\paragraph{``Take a comb with two kinds of site.''}
A particle of constant mass $m$ moves on a line in the potential
\begin{equation}
V(x)=\sum_{n=-\infty}^{\infty}\bigl[g_1\,\delta(x-nL)+g_2\,\delta(x-d_1-nL)\bigr],\qquad L=d_1+d_2,
\label{eq:V}
\end{equation}
with $d_1,d_2>0$. The strengths $g_i$ are real, non-zero, and have the dimension of energy times length; a positive $g_i$ is repulsive. Going to the right, one meets site 1, a free stretch $d_1$, site 2, a free stretch $d_2$, and then site 1 of the next cell. The comb is called diatomic if $g_1\neq g_2$, and dimerised if $g_1=g_2$ but $d_1\neq d_2$.

Two wavenumbers occur and must be kept apart. $K$ labels the energy, $E=\hbar^2K^2/(2m)$, and is the wavenumber on the free stretches. $k$ is the Bloch wavenumber, defined by $\psi(x+L)=e^{ikL}\psi(x)$. Take $K>0$ for now, and write
\begin{equation}
\beta_i=\frac{m g_i}{\hbar^2},\qquad b_i=\frac{\beta_i}{K}.
\label{eq:b}
\end{equation}

\paragraph{``The derivative jumps.''}
The wave function itself is continuous: a step in $\psi$ would put the derivative of a delta function into $\psi''$, and no other term of the Schr\"odinger equation could cancel it. Now integrate that equation over a short interval of half-width $\epsilon$ around a site $x_i$ of kind $i$:
\begin{equation}
-\frac{\hbar^2}{2m}\bigl[\psi'(x_i+\epsilon)-\psi'(x_i-\epsilon)\bigr]+g_i\psi(x_i)=E\int_{x_i-\epsilon}^{x_i+\epsilon}\psi\,dx .
\end{equation}
The right-hand side tends to zero with $\epsilon$, because $\psi$ is bounded there. Hence
\begin{equation}
\psi'(x_i^+)-\psi'(x_i^-)=2\beta_i\,\psi(x_i)=2b_iK\,\psi(x_i).
\label{eq:jump}
\end{equation}
The factor 2 comes from the $2m$ in the kinetic energy, since $b_i$ is defined with a single $m$.

\paragraph{``Carry the solution through one cell.''}
Use the column $u=(\psi,\psi'/K)^{T}$, whose two entries have the same dimension. By \eqref{eq:jump}, crossing a site multiplies $u$ by
\begin{equation}
D_i=\begin{pmatrix}1&0\\2b_i&1\end{pmatrix}.
\end{equation}
On a free stretch starting at $x_0$ the solution is $\psi(x)=\psi(x_0)\cos K(x-x_0)+[\psi'(x_0)/K]\sin K(x-x_0)$. Together with its derivative divided by $K$, this says that a stretch with phase $\theta=Kd$ multiplies $u$ by
\begin{equation}
R(\theta)=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}.
\end{equation}
Start just to the left of a site 1 and stop just to the left of the next one. The first factor to act stands on the right:
\begin{equation}
M=R(\theta_2)\,D_2\,R(\theta_1)\,D_1,\qquad \theta_i=Kd_i .
\label{eq:M}
\end{equation}

\paragraph{``Bloch's theorem then gives the trace.''}
Each factor of \eqref{eq:M} has determinant 1, so $\det M=1$ and the two eigenvalues of $M$ are reciprocal. A Bloch state has $Mu=e^{ikL}u$ with $u\neq0$. The other eigenvalue is therefore $e^{-ikL}$, and $\tfrac12\operatorname{tr}M=\cos kL$.

The converse is needed too. If a real $k$ satisfies $\tfrac12\operatorname{tr}M=\cos kL$, the characteristic equation $\mu^2-2\mu\cos kL+1=0$ has the root $\mu=e^{ikL}$. The corresponding eigenvector starts a solution that gains this factor in every cell, because the potential repeats: a Bloch state. If instead $|\tfrac12\operatorname{tr}M|>1$, the eigenvalues are real, $\mu$ and $1/\mu$ with $|\mu|\neq1$. Every non-zero solution then grows without bound in at least one direction, and the energy is forbidden.

\paragraph{``A short calculation yields the dispersion relation.''}
Write $c_i=\cos\theta_i$ and $s_i=\sin\theta_i$. Each half of the cell contributes
\begin{equation}
R(\theta_i)D_i=\begin{pmatrix}c_i+2b_is_i&s_i\\-s_i+2b_ic_i&c_i\end{pmatrix}.
\end{equation}
The trace of the product of the two halves is
\begin{align}
\operatorname{tr}M={}&(c_2+2b_2s_2)(c_1+2b_1s_1)+s_2(-s_1+2b_1c_1)\nonumber\\
&+(-s_2+2b_2c_2)s_1+c_2c_1 .
\end{align}
Sort by powers of the strengths. The terms without $b$ are $2(c_1c_2-s_1s_2)=2\cos KL$. The terms linear in $b_1$ are $2b_1(s_1c_2+c_1s_2)=2b_1\sin KL$, and those linear in $b_2$ are likewise $2b_2\sin KL$. One term, $4b_1b_2s_1s_2$, contains both. Halving gives
\begin{equation}
\cos kL=F(K)\equiv\cos KL+(b_1+b_2)\sin KL+2b_1b_2\sin Kd_1\,\sin Kd_2 .
\label{eq:main}
\end{equation}
No step divided by a sine, so values of $K$ at which $\sin Kd_i=0$ need no separate treatment. The spacings enter individually through the last term alone; the other terms depend on $L$.

\paragraph{``For negative energy, continue analytically.''}
The column $u$ is undefined at $K=0$, so use $(\psi,\psi')^T$ instead. This change of basis leaves the trace unaltered. The free-stretch matrix now has the elements $\cos Kd$, $\sin(Kd)/K$ and $-K\sin Kd$, and the site matrix has $2\beta_i$. All are power series in $K^2$, hence in $E$, and they solve the same equation for every real $E$. One may therefore put $K=i\kappa$ with $\kappa>0$ and $E=-\hbar^2\kappa^2/(2m)$:
\begin{equation}
\cos kL=\cosh\kappa L+\frac{\beta_1+\beta_2}{\kappa}\sinh\kappa L+\frac{2\beta_1\beta_2}{\kappa^2}\sinh\kappa d_1\,\sinh\kappa d_2 .
\end{equation}
The last sign stays positive because $i^2$ from the two sines cancels $i^2$ from $K^2$.

\paragraph{``For equal spacings the relation factorises.''}
Let $d_1=d_2=a$, so $L=2a$. A comb with one kind of site, strength $g_i$ and spacing $a$, has the cell matrix $R(Ka)D_i$. Half its trace is the monatomic band function
\begin{equation}
f_i(K)=\cos Ka+b_i\sin Ka .
\end{equation}
Insert $\cos2Ka=2\cos^2Ka-1$ and $\sin2Ka=2\sin Ka\cos Ka$ into \eqref{eq:main}:
\begin{align}
F&=2\bigl[\cos^2Ka+(b_1+b_2)\sin Ka\cos Ka+b_1b_2\sin^2Ka\bigr]-1\nonumber\\
&=2f_1f_2-1 .
\label{eq:factor}
\end{align}
At $k=\pi/L$ the left-hand side of \eqref{eq:main} is $-1$, so the levels there are the zeros of $f_1$ and of $f_2$. Where $f_1f_2<0$, one has $F<-1$ and the energy is forbidden. For $g_1=g_2$ the product is a square, $F\ge-1$, and no gap opens at this $k$.

\paragraph{``Each edge belongs to one kind of site.''}
Place a site 1 at $x=0$ and try
\begin{equation}
\psi(x)=\sin K(a-|x|),\quad |x|\le a,\qquad \psi(x+2a)=-\psi(x).
\end{equation}
It vanishes at the sites 2, so $g_2$ produces no jump there, and the sign change from cell to cell makes its slope continuous at them. At $x=0$ its slope jumps by $-2K\cos Ka$, while \eqref{eq:jump} demands $2b_1K\sin Ka$. The two agree when $f_1=0$. The edge set by $g_1$ is thus a standing wave with nodes on the sites 2, and exchanging the labels gives the edge set by $g_2$.

\paragraph{``At weak coupling the first gap is easily found.''}
Return to arbitrary $d_1,d_2$. Replace $g_i$ by $\lambda g_i$ and let $\lambda\to0^+$. The first gap is here the one at $k=\pi/L$ whose edges tend to $KL=\pi$. Put $KL=\pi+q$ and $B_i=\beta_iL/\pi$, where $\beta_i$ keeps the unscaled $g_i$. The edge condition $F=-1$ reads
\begin{align}
0={}&(1-\cos q)-\lambda(B_1+B_2)\frac{\pi\sin q}{\pi+q}\nonumber\\
&+2\lambda^2B_1B_2\frac{\pi^2}{(\pi+q)^2}\sin Kd_1\sin Kd_2 .
\label{eq:edge}
\end{align}

How small is $q$? For $|q|\le1$ one has $1-\cos q\ge q^2/4$, so \eqref{eq:edge} implies $q^2/4\le C\lambda|q|+C'\lambda^2$ with constants $C,C'$. Hence $\eta=q/\lambda$ stays bounded, and all three terms are of order $\lambda^2$. This is why the product term in \eqref{eq:main} must be kept even for weak sites.

At $q=0$ the phases satisfy $Kd_2=\pi-Kd_1$, so both sines equal $\sin(\pi d_1/L)$. Dividing \eqref{eq:edge} by $\lambda^2$ and letting $\lambda\to0$ leaves
\begin{equation}
\tfrac12\eta^2-(B_1+B_2)\eta+2B_1B_2\sin^2\frac{\pi d_1}{L}=0,
\label{eq:quad}
\end{equation}
with the roots
\begin{equation}
\eta_\pm=B_1+B_2\pm\sqrt{(B_1+B_2)^2-4B_1B_2\sin^2(\pi d_1/L)} .
\label{eq:roots}
\end{equation}

\paragraph{``The square root is a structure factor.''}
Use $1-2\sin^2(\pi d_1/L)=\cos(2\pi d_1/L)$ under the root:
\begin{equation}
B_1^2+B_2^2+2B_1B_2\cos\frac{2\pi d_1}{L}=\bigl|B_1+B_2e^{2\pi id_1/L}\bigr|^2 .
\end{equation}
This is never negative, so the roots are real. If it is positive they are simple, and the implicit function theorem supplies one edge near each for small $\lambda$. Between them the left-hand side of \eqref{eq:quad} is negative, so $F<-1$ and the interval is forbidden. It vanishes when $d_1=L/2$ and $g_1=g_2$, the uniform comb, for which \eqref{eq:factor} has already shown that no gap opens.

\paragraph{``Converting to energy gives the gap.''}
With $E=\hbar^2(\pi+q)^2/(2mL^2)$ the edges differ by
\begin{equation}
\Delta E=\frac{\hbar^2}{2mL^2}(q_+-q_-)(2\pi+q_++q_-).
\end{equation}
To first order in $\lambda$ the last bracket is $2\pi$ and $q_+-q_-=2\lambda|B_1+B_2e^{2\pi id_1/L}|$. Insert $B_i=mg_iL/(\pi\hbar^2)$ and absorb $\lambda$ into the strengths again:
\begin{equation}
\Delta E\simeq\frac{2}{L}\bigl|g_1+g_2e^{2\pi id_1/L}\bigr|
=\frac2L\sqrt{g_1^2+g_2^2+2g_1g_2\cos\frac{2\pi d_1}{L}} .
\label{eq:gap}
\end{equation}
Here $\simeq$ means equality to first order in the strengths. For equal spacings this is $2|g_1-g_2|/L$. For equal strengths $g$ it is $4|g|\,|\cos(\pi d_1/L)|/L$.

\paragraph{``Two plane waves give the same.''}
The waves $L^{-1/2}e^{\pm i\pi x/L}$, normalised in one cell, are degenerate without the comb. Within this pair the potential \eqref{eq:V} has the diagonal elements $(g_1+g_2)/L$ and an off-diagonal element $(g_1+g_2e^{-2\pi id_1/L})/L$. Degenerate first-order perturbation theory splits the pair by twice the modulus of the latter, which is \eqref{eq:gap}. The mean shift $(g_1+g_2)/L$ also agrees, since the mean of the roots \eqref{eq:roots} is $B_1+B_2$.

\paragraph{``As an example, take a superlattice.''}
Consider a model semiconductor superlattice in which two kinds of thin barrier alternate. Each barrier is represented by a delta function, and the electron has one effective mass throughout. All parameters are assumed: an effective mass of 0.07 free-electron masses, strengths $g_1=0.05$~eV\,nm and $g_2=0.02$~eV\,nm, and spacings $d_1=4$~nm and $d_2=6$~nm. The period is $L=10.0$~nm.

The scaled strengths are $B_1=0.146$ and $B_2=0.0585$. With $\lambda=1$, \eqref{eq:roots} estimates the edges at $q_-=0.100$ and $q_+=0.309$. Solving $F=-1$ from \eqref{eq:main} numerically gives
\begin{equation}
q_-=0.0960,\qquad q_+=0.285.
\end{equation}
These are the two lowest levels at $k=\pi/L$. Their energies are $57.052$~meV and $63.894$~meV, so the first gap of the model is
\begin{equation}
\Delta E=6.84\ \text{meV}.
\end{equation}
The weak-coupling formula \eqref{eq:gap} gives $7.16$~meV, which is $1.05$ times the value from the full relation.

The plot below shows the first gap from the full relation and from \eqref{eq:gap} as site 2 is moved through the cell, with the period held at 10.0~nm and the mass and strengths $g_1=0.05$~eV\,nm and $g_2=0.02$~eV\,nm unchanged. Both curves are lowest at equal spacings, where the two sites counteract each other most, but the gap stays open there because $g_1\neq g_2$. The weak-coupling formula follows the shape of the full result and lies somewhat above it throughout.

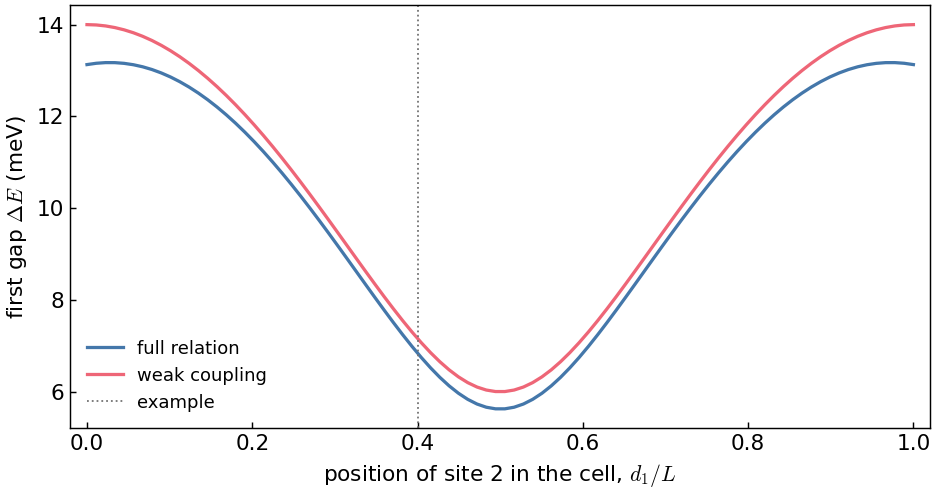

